## The smallest relief pitch when the wide scattering component is kept

A greyscale relief is written with a dose that varies along $x$ with pitch $p$:

$$D(x)=D_0\left[1+M\cos kx\right],\qquad k=\frac{2\pi}{p},\qquad 0\le M\le 1 .$$

The upper limit on $M$ expresses that a dose cannot be negative. The deposited energy density is taken as the convolution of the dose with a normalised two-Gaussian spread function,

$$f(r)=\frac{1}{1+\eta}\left[\frac{e^{-r^2/\alpha^2}}{\pi\alpha^2}+\eta\,\frac{e^{-r^2/\beta^2}}{\pi\beta^2}\right],\qquad \beta>\alpha,\quad \eta>0 .$$

Here $\eta$ is the ratio of the energy in the wide component to that in the narrow one. The relative energy modulation $m$ is the amplitude of the energy density divided by its mean, with $0<m<1$.

### Where the assumption enters

Integrating a normalised Gaussian of width $a$ over $y$ leaves $e^{-x^2/a^2}/(\sqrt{\pi}\,a)$, whose cosine transform is $e^{-k^2a^2/4}=e^{-\pi^2a^2/p^2}$. The convolution therefore leaves the mean unchanged and multiplies the cosine by

$$H(p)=\frac{e^{-\pi^2\alpha^2/p^2}+\eta\,e^{-\pi^2\beta^2/p^2}}{1+\eta},$$

so that $m=M\,H(p)$. Since $M\le1$, a modulation $m$ can be reached if and only if $m\le H(p)$.

The assumption $p\ll\beta$ enters at this point: it removes the second exponential. With

$$q=m(1+\eta),\qquad L=\ln\frac1q ,$$

the condition becomes $q\le e^{-\pi^2\alpha^2/p^2}$. It can be met at a finite pitch only if $q<1$, and then it requires

$$p\ge p_0=\frac{\pi\alpha}{\sqrt{L}} .$$

### The first correction

Now keep both exponentials. Each increases with $p$, and $H$ rises from 0 to 1 as $p$ goes from 0 to infinity. Hence $H(p_*)=m$ has one solution $p_*$, which is the smallest pitch for the full spread function. The dropped term is positive, so $p_*<p_0$ whenever $q<1$.

For $q<1$, write $s=\beta/\alpha$ and $\pi^2\alpha^2/p_*^2=L+v$. Inserting this in $H(p_*)=m$, multiplying by $1+\eta$ and dividing by $q$ gives

$$e^{-v}+\delta\,e^{-s^2v}=1,\qquad \delta=\eta\,q^{\,s^2-1}.$$

The quantity $\delta$ is the ratio of the dropped term to the kept one, evaluated at $p_0$. To first order in $\delta$, at fixed $q$ and $s$, the equation gives $v=\delta$. Since $p_*=p_0(1+v/L)^{-1/2}$, the corrected pitch is

$$p_1=p_0\left[1-\frac{\eta\,q^{\,s^2-1}}{2\ln(1/q)}\right].$$

This first-order result is also a lower bound. At $v=\delta$ the left side of the equation for $v$ is less than $(1+\delta)e^{-\delta}<1$, because $s>1$. That left side decreases with $v$, so the root satisfies $v<\delta$. Together with $(1+y)^{-1/2}\ge 1-y/2$ for $y\ge0$, this yields

$$p_1<p_*<p_0 .$$

At fixed $\eta$ and $s$, the relative correction grows as $q$ approaches 1 from below: its numerator rises while its denominator falls. Since $q=m(1+\eta)$, it grows with the required modulation $m$.

### Size for a relief on a membrane

Consider a model of resist on a thin silicon nitride membrane, exposed at 100 kV. The voltage, resist and membrane enter through three assumed parameters: $\alpha=$ 10 nm, $\beta=$ 25 nm and $\eta=$ 0.05. The required modulation is $m=$ 0.7, which gives $q=$ 0.735 and $\delta=$ 0.00993. The smallest pitch is then

- with the wide term dropped, $p_0=$ 56.62 nm;
- with the first correction, $p_1=$ 55.71 nm;
- with both terms kept, $p_*=$ 55.77 nm.

The first correction lowers the pitch by 0.913 nm, or 1.61 percent of $p_0$. The full reduction is 0.846 nm, which the first-order formula overstates by 8.0 percent.

In this model $p_0/\beta=$ 2.26, so the premise $p\ll\beta$ is not met. The size of the correction is set by $\delta/(2L)$, in which the factors $\eta$ and $q^{s^2-1}$ both reduce the dropped term.

The required modulation $m$ is varied in the figure, which shows the three pitches $p_0$, $p_1$ and $p_*$ at fixed $\alpha=$ 10 nm, $\beta=$ 25 nm and $\eta=$ 0.05. They nearly coincide at the lower modulations and separate as $m$ grows. Towards the right edge $p_0$ lies well above $p_*$, while $p_1$ levels off below it.

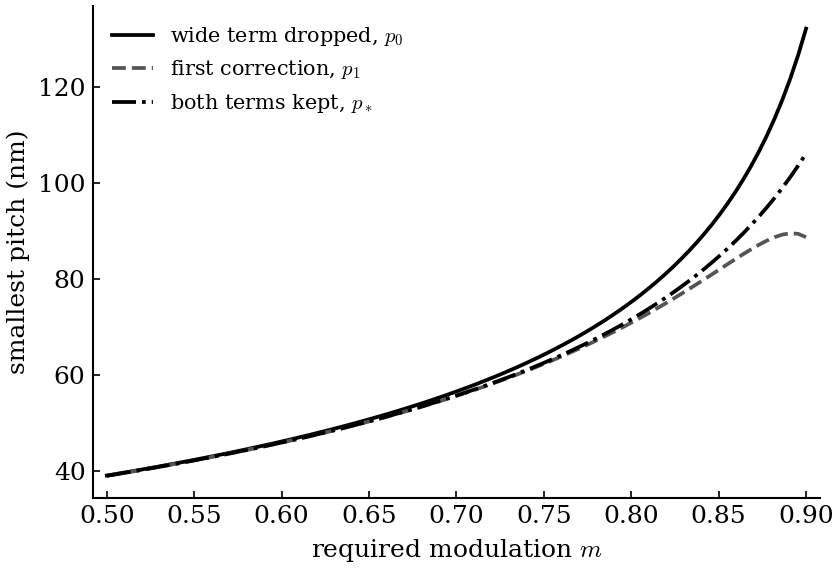

For a required modulation with $m(1+\eta)\ge1$ the assumption changes the answer qualitatively. At $m=$ 0.96 the same parameters give $q=$ 1.008, which exceeds 1. Without the wide term, no pitch would reach this modulation. With both terms kept, $H(p_*)=m$ gives a smallest pitch of 172 nm. The restriction $m(1+\eta)<1$ thus comes from dropping the wide component; the full two-Gaussian model allows every $m<1$ at a sufficiently large pitch.